Purge limit on hydrogen recycling

A polysilicon hydrogen loop returns unreacted hydrogen to the deposition reactors. Methane enters with the make-up hydrogen, and in the model used here it leaves through the purge alone. Each mole of purge also carries hydrogen away, so the allowed methane fraction limits how much make-up hydrogen can be consumed. The problems below derive this limit and apply it.

CONVENTIONS AND PREMISES

F = make-up flow, P = purge flow, C = net hydrogen consumption, all in moles per unit time
x_f = mole fraction of methane in the make-up
x = mole fraction of methane in the loop gas
x_max = highest allowed value of x
U = hydrogen consumed divided by hydrogen supplied with the make-up

• Loop gas and make-up contain hydrogen and methane alone. Chlorosilanes and HCl are left out of the mole fractions.
• The loop gas is uniform, and the purge has its composition.
• Methane is neither formed nor consumed in the loop, and it has no exit except the purge.
• Hydrogen leaves by net consumption and by the purge.
• 0 < x_f < x < 1, and C > 0.

PROBLEM 1. How much gas must be purged?

The loop runs at steady state. Find the purge flow per unit of make-up flow, and the relation between F, C and P.

Solution

Draw the balance boundary around the whole loop. The recirculated gas stays inside it, so its flow does not enter the balances.

Methane in = methane out:
F x_f = P x

This gives
P/F = x_f/x.

Hydrogen in = hydrogen consumed + hydrogen purged:
F(1 − x_f) = C + P(1 − x)

Adding the two balances gives
F = C + P.

The purge is the make-up flow reduced by the factor by which the loop concentrates methane. If the loop holds ten times the methane fraction of the make-up, one tenth of the make-up flow has to leave.

PROBLEM 2. What fraction of the make-up hydrogen can be consumed?

Find U at a loop fraction x, then its largest value when x may not exceed x_max.

Solution

Problem 1 gives C = F − P = F(1 − x_f/x). The hydrogen supplied is F(1 − x_f). Therefore

U = C/[F(1 − x_f)] = (x − x_f)/[x(1 − x_f)].

The derivative at fixed x_f is

dU/dx = x_f/[x²(1 − x_f)] > 0.

U rises with x, so its largest allowed value is reached at x = x_max:

U_max = (x_max − x_f)/[x_max(1 − x_f)].

The purged fraction of the supplied hydrogen has a compact form:

1 − U = [x_f/(1 − x_f)] / [x/(1 − x)].

It is the methane-to-hydrogen ratio of the make-up divided by that of the loop gas. Two end points check the result. As x → x_f, the loop concentrates nothing and U → 0. As x → 1, the purge carries no hydrogen and U → 1.

Note the denominator of U. The ratio C/F = 1 − x_f/x counts consumption per mole of make-up gas, whereas U counts it per mole of make-up hydrogen. The two differ by the factor 1 − x_f.

PROBLEM 3. What leaves the loop when consumption is fixed?

The reactors set C. Express the purge flow, the hydrogen loss V and the methane emission E through C, x and x_f. The purge is released without combustion or recovery. What does a higher loop fraction save?

Solution

Insert F = P x/x_f into F = C + P:

P = C x_f/(x − x_f).

The two components of the purge are

V = P(1 − x) = C x_f(1 − x)/(x − x_f),
E = P x = C x x_f/(x − x_f).

Their derivatives at fixed C and x_f are

dV/dx = −C x_f(1 − x_f)/(x − x_f)²,
dE/dx = −C x_f²/(x − x_f)².

Both losses fall as x rises. The ratio of the savings is

(dV/dx)/(dE/dx) = (1 − x_f)/x_f,

which is the hydrogen-to-methane ratio of the make-up. The reason is visible in the balance: a higher x reduces the make-up that has to be bought, and each mole of make-up avoided brings its own hydrogen and methane.

For emission accounting, E also equals F x_f. The purge releases the methane that the make-up brought in. Concentrating it in the loop does not destroy it.

PROBLEM 4. Which limit or which make-up purity meets a target?

A target U with 0 < U < 1 is set. Find the loop fraction it requires at given x_f, and the make-up fraction it requires at given x.

Solution

Start from U x(1 − x_f) = x − x_f.

Collecting the terms in x gives the required loop fraction:
x = x_f/[1 − U(1 − x_f)].

Collecting the terms in x_f gives the required make-up fraction:
x_f = x(1 − U)/(1 − U x).

Since U rises with x, the first value is the lowest loop fraction that meets the target. At fixed x,

∂U/∂x_f = −(1 − x)/[x(1 − x_f)²] < 0,

so the second value is the highest make-up fraction that meets it.

PROBLEM 5. How does methane build up after start?

The loop holds a fixed amount N of gas and is filled with make-up gas at t = 0, so x(0) = x_f. C and P are constant. Find x(t). Then find how long the purge can stay shut before x reaches x_max.

Solution

With N fixed, the total balance is again F = C + P. The methane balance is

N dx/dt = (C + P)x_f − P x.

For P > 0 and x(0) = x_f its solution is

x(t) = x_f + (C x_f/P)[1 − exp(−P t/N)].

As t → ∞, x approaches x_f(1 + C/P), the steady value from Problem 1. As P → 0, the solution becomes a straight line:

x(t) = x_f + C x_f t/N.

With the purge shut, the limit is therefore reached after

t_shut = N(x_max − x_f)/(C x_f).

Let P_max be the purge flow that holds the loop at x_max, from Problem 3 with x = x_max. Then

t_shut = N/P_max.

Had the purge run at P_max during this interval, it would have released P_max t_shut = N moles of gas, one full loop inventory. Keeping the purge shut until x = x_max avoids that release. Opening it to P_max at that moment makes dx/dt = 0 and holds the limit.

The shut interval must not be used to measure U. In it F = C, so hydrogen consumed divided by hydrogen supplied is 1/(1 − x_f), which exceeds 1. The excess comes from the loop inventory, where methane replaces hydrogen. The limit U_max belongs to steady operation.

PROBLEM 6. Methane in a polysilicon hydrogen loop

A model loop feeds reactors in which silicon is deposited by

SiHCl₃ + H₂ → Si + 3 HCl.

HCl and unreacted trichlorosilane are separated from the loop gas without loss of hydrogen or methane, and the HCl is not converted back to hydrogen inside the boundary. One mole of hydrogen is then consumed per mole of silicon.

The assumed make-up contains 0.002 % methane by mole. The assumed hydrogen consumption is 20 mol/s, and the assumed loop inventory is 50000 mol. Three assumed limits for the loop are compared: 0.05 %, 0.1 % and 0.2 % methane.

(a) Find U_max and the losses per kilogram of silicon for each limit.
(b) For the middle limit, find the purge flow and the time the purge can stay shut after start.
(c) A target of U = 99.5 % is set. What does it require?

Solution

(a) U_max follows from Problem 2. Dividing V and E from Problem 3 by C gives moles lost per mole of silicon. The molecular masses 2.016 amu for H₂ and 16.043 amu for CH₄, divided by 28.085 amu for Si, turn these into mass ratios.

Limit 0.05 %:
U_max = 96.0 %
hydrogen loss = 2.99 g per kg Si
methane emission = 11.90 mg per kg Si

Limit 0.1 %:
U_max = 98.0 %
hydrogen loss = 1.46 g per kg Si
methane emission = 11.66 mg per kg Si

Limit 0.2 %:
U_max = 99.0 %
hydrogen loss = 0.724 g per kg Si
methane emission = 11.54 mg per kg Si

Going from the lowest to the highest limit cuts the hydrogen loss by 75.8 %, but the methane emission by 3.03 %. In this model a looser limit mainly saves hydrogen. The methane emission stays tied to what the make-up brings in.

The plot below shows the hydrogen loss and the methane emission per kilogram of silicon against the loop limit, each as a percentage of its value at the limit of 0.05 %, with the make-up held at 0.002 % methane. The hydrogen loss falls steeply at first and then more slowly, while the methane emission hardly changes.

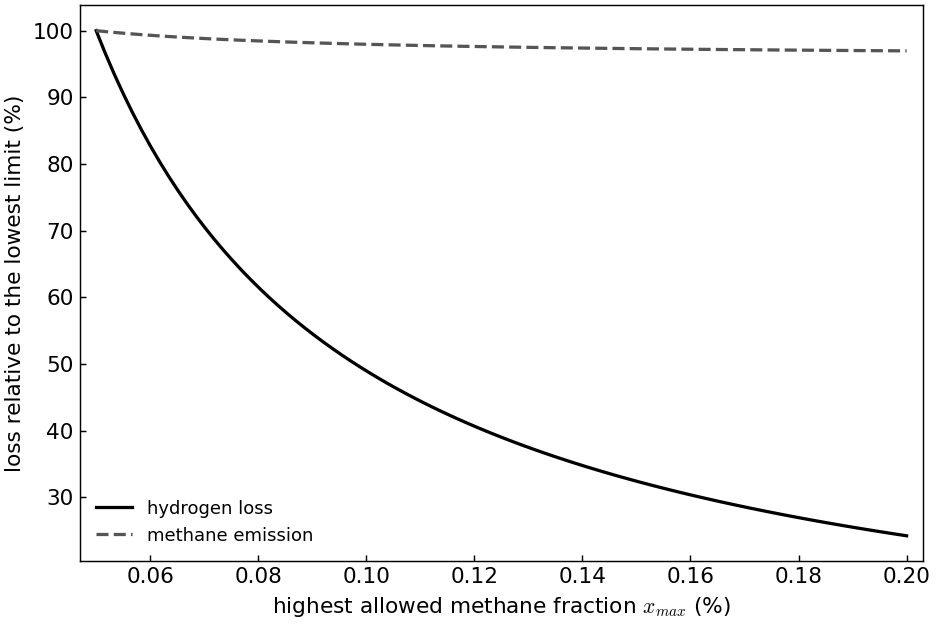

(b) At the limit of 0.1 %, Problem 3 gives a purge flow of

P_max = C x_f/(x_max − x_f) = 0.408 mol/s.

The make-up flow is C + P_max = 20.41 mol/s. By Problem 5, the purge can stay shut for

t_shut = N/P_max = 1.22 × 10⁵ s, or 1.42 days.

After that, the purge is opened to P_max and the methane fraction stays at the limit.

(c) With the make-up unchanged, Problem 4 requires a loop fraction of at least 0.398 %. This lies above all three limits, so none of them meets the target with this make-up.

With the loop held at 0.1 %, the make-up may contain at most 5.00 × 10⁻⁴ % methane. Its methane fraction has to fall by a factor of 4.00. This route also lowers the methane emission of the loop, because E = C x x_f/(x − x_f) falls with x_f at fixed x and C. If a purifier removes the methane upstream, its off-gas needs its own line in the emission account, since it lies outside the loop boundary.

The result for the planner is

U_max = (x_max − x_f)/[x_max(1 − x_f)],

for steady operation with a uniform loop gas, a purge of the same composition, and no other source or sink of methane.